\section*{Absorption sensing with two stacked junctions: how the shot-noise bound responds}

\subsection*{Model and question}

Two junctions stacked in one pixel divide the absorbed photons by depth, and this division measures the absorption coefficient $a$. Take $N=10000$ detected photons of wavelength 532~nm in a silicon stack divided at the depth $x=1\,\mu\mathrm{m}$. The photon energy, 2.33~eV, exceeds the band gap of 1.12~eV (compiled value at 300~K, Wing 2021). We assume $a=0.8\,\mu\mathrm{m}^{-1}$, so the numerical results belong to this model. Its premises are:

\begin{itemize}
\item Photons are absorbed independently at depths $z>0$ with probability density $a e^{-az}$, and each gives one counted carrier.
\item The upper junction collects all carriers generated at $z<x$. The lower one collects all the rest, down to infinite depth. The depth $x$ is known.
\item There are no dark counts and no read noise. The total $N$ is held fixed, and $a$ is inferred from how it divides.
\end{itemize}

\textbf{Question.} In which direction, and by how much, does the smallest attainable relative error of $a$ move under each of the following changes, made one at a time?

\begin{enumerate}
\item The number of detected photons is quadrupled.
\item The dividing depth is doubled, or halved.
\item A change of wavelength raises the coefficient to an assumed $4\,\mu\mathrm{m}^{-1}$.
\item Electrical cross-talk sends each carrier to the wrong junction with an assumed probability $\epsilon=0.05$.
\item The lower junction stops collecting at the depth $L=3\,\mu\mathrm{m}$.
\end{enumerate}

\subsection*{The bound}

Let $q$ be the probability that a detected photon is counted in the lower junction, and let a prime denote $\partial/\partial a$. The lower count $n$ has the binomial distribution $P(n)=\binom{N}{n}q^n(1-q)^{N-n}$, with mean $Nq$ and variance $Nq(1-q)$. The score $s=(\ln P)'$ has zero mean, and its variance is the Fisher information $J$:
\begin{equation}
s=\frac{(n-Nq)\,q'}{q(1-q)},\qquad J=\frac{N\,q'^{\,2}}{q(1-q)} .
\end{equation}

Call an estimate $\hat a$ unbiased at the operating point if its mean equals $a$ there and follows $a$ with unit slope. Differentiating $\sum_n \hat a P(n)$ then shows that $\hat a$ and $s$ have unit covariance. The Cauchy--Schwarz inequality gives the Cram\'er--Rao bound $\sigma_a^2\ge 1/J$ on the variance of $\hat a$, or
\begin{equation}
\frac{\sigma_a}{a}\ \ge\ \delta=\frac{\sqrt{q(1-q)}}{a\,|q'|\,\sqrt N}.
\label{eq:general}
\end{equation}
This is the noise of the measured fraction divided by its sensitivity to $\ln a$.

For the lossless, infinitely deep stack, integrating the absorption density from $x$ to infinity gives $q=e^{-u}$ with $u=ax$. Hence $q'=-xq$ and
\begin{equation}
\delta=\frac{f(u)}{\sqrt N},\qquad f(u)=\frac{\sqrt{e^{u}-1}}{u}.
\label{eq:bound}
\end{equation}
The bound can be reached. Around an operating point $a_0$, where $q=q_0$, the linear estimate $\hat a=a_0-(n/N-q_0)/(xq_0)$ is unbiased in the sense above, and its variance $(1-q_0)/(Nx^2q_0)$ equals $1/J$.

To predict responses we use the logarithmic slope
\begin{equation}
S(u)=\frac{d\ln f}{d\ln u}=\frac{u}{2(1-e^{-u})}-1 .
\label{eq:slope}
\end{equation}
The derivative of $S$ has the sign of $1-(1+u)e^{-u}$, which is positive because $e^u>1+u$. Thus $S$ rises steadily from $-1/2$ at $u\to0$ to infinity, and $f$ has a single minimum, where $u=2(1-e^{-u})$:
\begin{equation}
u_*=1.59,\qquad \delta_{\min}=\frac{1.24}{\sqrt N}.
\label{eq:optimum}
\end{equation}
At this optimum the lower junction receives 20.3\,\% of the photons.

The baseline has $u_0=0.80$, $q_0=0.449$ and $S_0=S(u_0)=-0.274$. It lies on the shallow side of the optimum, and its bound is $\delta_0=1.38\,\%$. Every change below is quoted as $\delta/\delta_0-1$.

\subsection*{1. Four times as many photons}

\emph{Reasoning.} The mean fraction in each junction and its sensitivity to $a$ stay the same. The noise of the fraction falls as $N^{-1/2}$, so the bound should halve.

\emph{Calculation.} With $N=40000$, Eq.~\eqref{eq:bound} gives $\delta=0.692\,\%$. The optimum depth does not move, since Eq.~\eqref{eq:slope} does not contain $N$.

\subsection*{2. A deeper or shallower division}

\emph{Reasoning.} Since $S_0$ is negative, a deeper division helps at first. Doubling $x$ brings $u$ to 1.6, just past the optimum, where the slope is 0.0024. Using the mean $\bar S$ of the two end slopes predicts a change of $2^{\bar S}-1=-9.0\,\%$. Halving $x$ moves through a range in which $S$ lies between $-1/2$ and $S_0$. The bound must then rise by a factor between $2^{-S_0}$ and $\sqrt2$, that is, by 20.9 to 41.4\,\%.

\emph{Calculation.} Factoring $e^{2u}-1=(e^u-1)(e^u+1)$ gives
\begin{equation}
\frac{f(2u)}{f(u)}=\frac{\sqrt{e^u+1}}{2}.
\end{equation}
Doubling the depth therefore lowers the bound when $u<\ln 3$ and raises it when $u>\ln 3$. At the baseline the change is $-10.2\,\%$. The reciprocal of the same ratio, taken at $u_0/2$, gives $+26.7\,\%$ for halving, inside the predicted interval.

\subsection*{3. Stronger absorption}

\emph{Reasoning.} The relative bound depends on $a$ and $x$ through their product, so a small increase of $a$ helps. This change, however, carries $u$ to 4.0, beyond the optimum, and the initial slope no longer fixes the sign. The lower junction now receives on average $Nq=183$ photons. Approximating their variance by their mean gives a relative noise of 7.39\,\%. Because $u=-\ln q$, this is, to first order, the absolute noise of $u$. Dividing by $u$ predicts $\delta\approx1.85\,\%$, a rise of 33.5\,\%.

\emph{Calculation.} Equation~\eqref{eq:bound} contains the further factor $\sqrt{1-q}$ and gives $\delta=1.83\,\%$, a rise of 32.3\,\%. The response changes sign at the second root of $f(u)=f(u_0)$, which is $u=2.72$. At the baseline depth, raising $a$ is thus a gain up to $2.72\,\mu\mathrm{m}^{-1}$ and a loss beyond.

\subsection*{4. Electrical cross-talk}

Let $\epsilon$ be known, below $1/2$ and the same in both directions, and let the carriers be misdirected independently of each other and of depth. The lower count stays binomial, with probability
\begin{equation}
q_\epsilon=(1-\epsilon)q+\epsilon(1-q)=\epsilon+(1-2\epsilon)q .
\end{equation}

\emph{Reasoning.} The sensitivity shrinks by the factor $1-2\epsilon$. The noise changes little, because $q_0$ is near $1/2$, where $q(1-q)$ is stationary. The bound should rise by about $1/(1-2\epsilon)-1=11.1\,\%$.

\emph{Calculation.} Inserting $q_\epsilon(1-q_\epsilon)=(1-2\epsilon)^2q(1-q)+\epsilon(1-\epsilon)$ into Eq.~\eqref{eq:general} gives
\begin{equation}
\frac{\delta}{\delta_0}=\sqrt{1+\frac{\epsilon(1-\epsilon)}{(1-2\epsilon)^2\,q_0(1-q_0)}} ,
\end{equation}
a rise of 11.2\,\%. This loss remains although $\epsilon$ is known. If the cross-talk is ignored, inverting the mean fraction returns $-(\ln q_\epsilon)/x$ in place of $a$. That is a systematic error of $-1.40\,\%$, independent of $N$.

\subsection*{5. A stack of finite depth}

Keep $N$ detected photons, with the number lost below $L$ unknown. The odds $q/(1-q)$ are the ratio of the integrals of $e^{-az}$ over the lower and upper layers. The derivative of the logarithm of each integral with respect to $a$ is minus the mean absorption depth in that layer. Hence $q'=-q(1-q)\Delta z$, where $\Delta z$ is the distance between the two mean depths, and Eq.~\eqref{eq:general} becomes
\begin{equation}
\delta=\frac{1}{a\,\Delta z\,\sqrt{Nq(1-q)}} .
\label{eq:lever}
\end{equation}
Carrying out the integrals gives
\begin{equation}
\Delta z=\frac{x}{1-e^{-ax}}-\frac{L-x}{e^{a(L-x)}-1},\qquad
q=\frac{e^{-ax}-e^{-aL}}{1-e^{-aL}} .
\end{equation}

\emph{Reasoning.} Removing the deepest photons shortens $\Delta z$ and moves $q$, already below $1/2$, further from $1/2$. Both effects raise the bound. Since $q(1-q)$ is near its maximum, the first should dominate. The distance $\Delta z$ falls from 1.82 to $1.31\,\mu\mathrm{m}$, which predicts a rise of 38.6\,\%.

\emph{Calculation.} With $q=0.394$, Eq.~\eqref{eq:lever} gives a rise of 41.1\,\%. The missing tail holds 9.07\,\% of the photons that enter. Removing that share at random from all depths of the infinite stack would raise the bound by 4.9\,\%, so the deep photons are worth more than their number suggests.

\subsection*{The responses compared}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted (\%) & Calculated (\%) & Bound $\delta$ (\%) \\
\hline
$N$ quadrupled & $-50.0$ & $-50.0$ & 0.692 \\
$x$ doubled & $-9.0$ & $-10.2$ & 1.24 \\
$x$ halved & $+20.9$ to $+41.4$ & $+26.7$ & 1.75 \\
Stronger absorption & $+33.5$ & $+32.3$ & 1.83 \\
Cross-talk & $+11.1$ & $+11.2$ & 1.54 \\
Finite depth & $+38.6$ & $+41.1$ & 1.95 \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:optimum}, the best dividing depth for the baseline coefficient is $1.99\,\mu\mathrm{m}$, and it lowers the bound by 10.2\,\%. Because $\delta\propto N^{-1/2}$ in every case, a loss is recovered by multiplying the detected photon number by $(\delta/\delta_0)^2$. This factor is 1.75 for the stronger absorption, 1.24 for the cross-talk and 1.99 for the finite depth.

The plot below shows the bound against $a$ at fixed $N=10000$ and $x=1\,\mu\mathrm{m}$, for the lossless, infinitely deep stack, for cross-talk with $\epsilon=0.05$ and for the finite depth $L=3\,\mu\mathrm{m}$. The curve of the lossless stack has its minimum at $a=1.59\,\mu\mathrm{m}^{-1}$ and lies below the baseline $\delta_0$ only between 0.8 and $2.72\,\mu\mathrm{m}^{-1}$. The finite depth costs most at weak absorption, where many photons pass beyond $L$, and the cross-talk costs most at strong absorption, where few photons reach the lower junction.

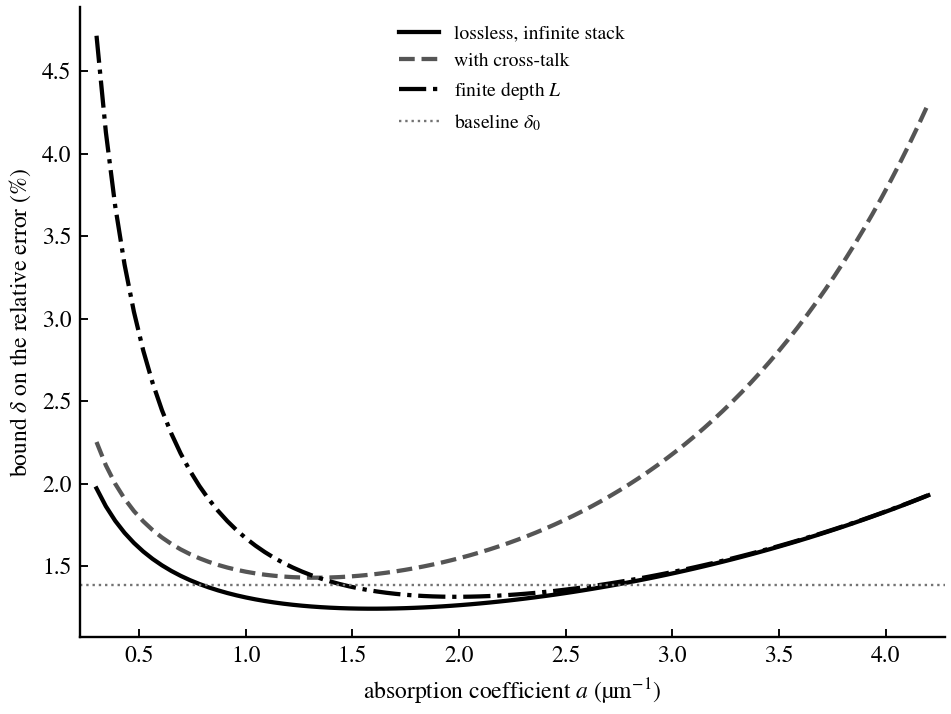

